# Logarithmic trap filling in the Debye tail

## The problem

**Lecturer:** A vacancy–oxygen centre in high-resistivity n-type silicon is modelled as a single electron trap level. A filling pulse of length $t_p$ lowers the reverse bias of a junction at 80 K. Let $x$ be the distance from the depletion edge during the pulse, counted into the depleted layer towards the junction.

(a) Neglect emission. At which $x$ are half the traps filled after 0.1, 1, 10 and 100 ms?

(b) Include emission. Where does this half-filled front stop, and where is it after the same pulses?

(c) When does the front reach 0.99 of its final depth?

The data are:

- ionised donor density, equal to the electron density in the neutral material: $N_d$ = 10¹² cm⁻³
- relative permittivity: $\varepsilon_r$ = 11.7 (compiled value at 300 K, Ioffe Institute), assumed to hold at 80 K too
- assumed capture cross-section: $\sigma_n$ = 10⁻¹⁴ cm²
- assumed thermal velocity: $v_{th}$ = 10⁷ cm/s
- assumed emission rate, the same at every depth: $e_n$ = 10 s⁻¹

**Student:** That can't be enough. What about the traps' own charge, or their state before the pulse?

**Lecturer:** Those are premises. The trap charge is left out of Poisson's equation, and so is the electron charge inside the depleted layer. The traps start empty and exchange electrons with the conduction band only. The bias steps are instantaneous, the electron profile is stationary during the pulse, and the depleted layer that remains is thicker than every $x$ we use.

## Solution

### (a) The front without emission

**Student:** Why should anything fill at $x>0$? That is the depleted side.

**Lecturer:** Let's compute the electron density there. With $\varepsilon=\varepsilon_r\varepsilon_0$ and elementary charge $q>0$, Poisson's equation is $\phi''=-qN_d/\varepsilon$. Potential and field vanish at the edge, so $\phi=-qN_dx^2/2\varepsilon$. Boltzmann statistics then give

$$n(x)=N_d\,e^{q\phi/kT}=N_d\,e^{-x^2/2L_D^2},\qquad L_D^2=\frac{\varepsilon\,(kT/q)}{qN_d}.$$

The density falls as a Gaussian, but it is not zero. The inputs to $L_D$ are:

- $\varepsilon$ = 1.04 × 10⁻¹⁰ C/(V m)
- $kT/q$ = 0.00689 V
- $qN_d$ = 0.160 C/m³

The units combine to m², and $L_D$ = 2.11 µm.

**Student:** And how does a density become a filled fraction?

**Lecturer:** Through the capture rate $c(x)=\sigma_nv_{th}n(x)$. Without emission, the filled fraction $f$ obeys $\dot f=c(1-f)$ with $f(0)=0$, so $f=1-e^{-ct_p}$. Half filling means $c(x)\,t_p=\ln2$. Write $c_0=\sigma_nv_{th}N_d$ for the rate at the edge. Then

$$x=L_D\left[2\ln\frac{c_0t_p}{\ln2}\right]^{1/2},\qquad c_0t_p\ge\ln2.$$

Here $c_0$ = (10⁻¹⁴ cm²)(10⁷ cm/s)(10¹² cm⁻³) = 1.00 × 10⁵ s⁻¹. For the shortest pulse, $c_0t_p$ = (1.00 × 10⁵ s⁻¹)(1.00 × 10⁻⁴ s) = 10, which exceeds $\ln2$, and $x$ = 4.88 µm. The next three pulses give 6.66, 8.05 and 9.24 µm.

**Student:** You called this logarithmic, yet the steps between those depths are unequal.

**Lecturer:** The logarithm belongs to $x^2$. Each tenfold increase of $t_p$ adds $2L_D^2\ln10$ = 20.5 µm² to $x^2$. Differentiating $x^2$ gives $dx/d\ln t_p=L_D^2/x$, so the gain in depth shrinks as the front advances.

### (b) The front with emission

**Student:** By that formula, a long enough pulse fills traps at any depth. I don't believe it.

**Lecturer:** You shouldn't, because emission was dropped. Restore it:

$$\dot f=c(1-f)-e_nf,\qquad f=\frac{c}{c+e_n}\left[1-e^{-(c+e_n)t_p}\right].$$

For $t_p\to\infty$, the fraction is one half where $c(x)=e_n$. Call that depth $\lambda$:

$$\lambda=L_D\left[2\ln\frac{c_0}{e_n}\right]^{1/2}.$$

With $c_0/e_n$ = 10000, this gives $\lambda$ = 9.06 µm.

**Student:** I know $\lambda$ as the place where the Fermi level crosses the trap level. Is this a different length?

**Lecturer:** It is the same one. Take a degeneracy factor of one, and let $E_T$ be the trap level in the neutral material. Detailed balance gives $c_0/e_n=e^{(E_F-E_T)/kT}$, hence

$$\lambda=\left[\frac{2\varepsilon(E_F-E_T)}{q^2N_d}\right]^{1/2}.$$

In this model $E_F-E_T=kT\ln(c_0/e_n)$ = 63.5 meV. The bands bend upwards by that amount between the edge and $\lambda$, which lifts the trap level to the Fermi level.

**Student:** But emission raises the relaxation rate from $c$ to $c+e_n$. Shouldn't the front arrive sooner?

**Lecturer:** The rate rises, but the final filling drops. Put $w=c(x)/e_n$ and set $f=1/2$. The exponential must equal $(w-1)/2w$, so

$$e_nt_p=\frac{1}{w+1}\ln\frac{2w}{w-1},\qquad w>1.$$

Without emission the time would be $e_nt_p=\ln2/w$. To compare the two, use $-\ln(1-1/w)>1/w$:

$$w\ln\frac{2w}{w-1}=w\ln2-w\ln\left(1-\frac1w\right)>w\ln2+1>(w+1)\ln2.$$

Dividing by $w(w+1)$ shows that the time with emission is the longer one at every depth that the front reaches.

**Student:** Then how do I get the depth for a given pulse?

**Lecturer:** Solve for $w$ numerically. The right-hand side of the time equation falls steadily as $w$ grows, so there is one root. Since $c(x)=c_0e^{-x^2/2L_D^2}$, the depth follows from

$$x=L_D\left[2\ln\frac{c_0}{we_n}\right]^{1/2}.$$

| $t_p$ (ms) | $x$ without emission (µm) | $w$ | $x$ with emission (µm) |
|---|---|---|---|
| 0.1 | 4.88 | 694 | 4.88 |
| 1 | 6.66 | 69.8 | 6.65 |
| 10 | 8.05 | 7.39 | 8.02 |
| 100 | 9.24 | 1.26 | 8.95 |

For the longest pulse, the formula without emission puts the front beyond $\lambda$. The full solution keeps it short of $\lambda$.

How does emission change the advance of the front as the pulse gets longer? The plot shows the half-filled depth $x$ against $t_p$ with and without emission, for fixed $L_D$ = 2.11 µm, $c_0$ = 1.00 × 10⁵ s⁻¹ and $e_n$ = 10 s⁻¹. The curves nearly coincide up to about 10 ms; for longer pulses they separate, and the one without emission crosses $\lambda$ while the other levels off below it.

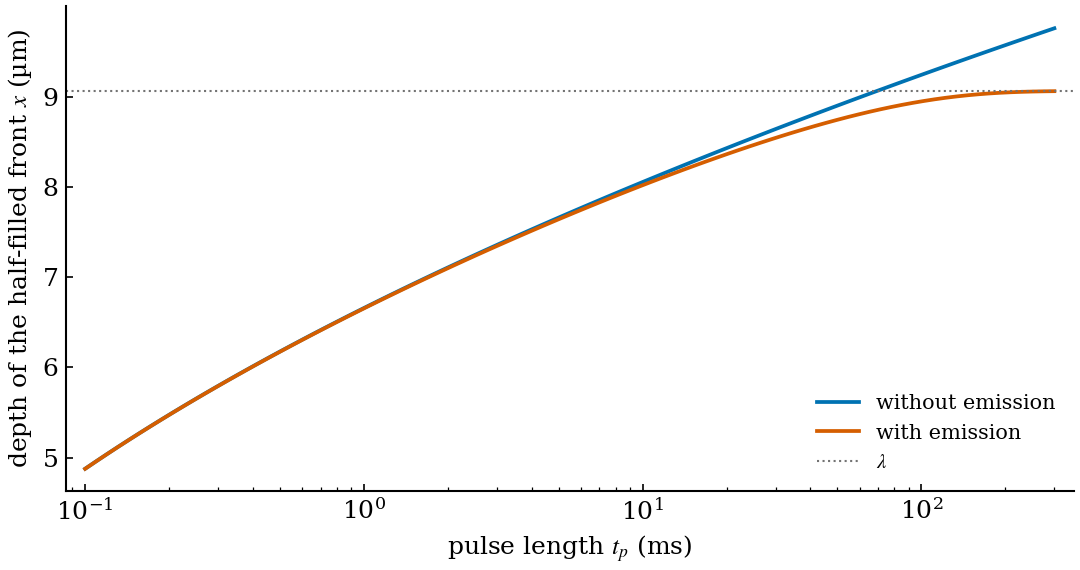

### (c) The time to approach the final depth

**Student:** So when does it get to $\lambda$?

**Lecturer:** At no finite time: as $w\to1$, the logarithm in the time equation diverges. We can ask for $x$ = 0.99 $\lambda$ instead. Since $c(\lambda)=e_n$,

$$w=e^{(\lambda^2-x^2)/2L_D^2},$$

which is 1.20 at that depth. The time equation gives

$$t_p=\frac{1}{e_n(w+1)}\ln\frac{2w}{w-1},$$

and with $e_n$ = 10 s⁻¹ the result is $t_p$ = 113 ms.

**Student:** And if I had kept the simple formula?

**Lecturer:** Then $t_p=\ln2/(we_n)$ = 57.7 ms, which is too short. Under our premises, $x^2$ grows linearly with $\ln t_p$ while emission is neglected. With emission, the front approaches $\lambda$ = 9.06 µm from the edge side and stays short of it.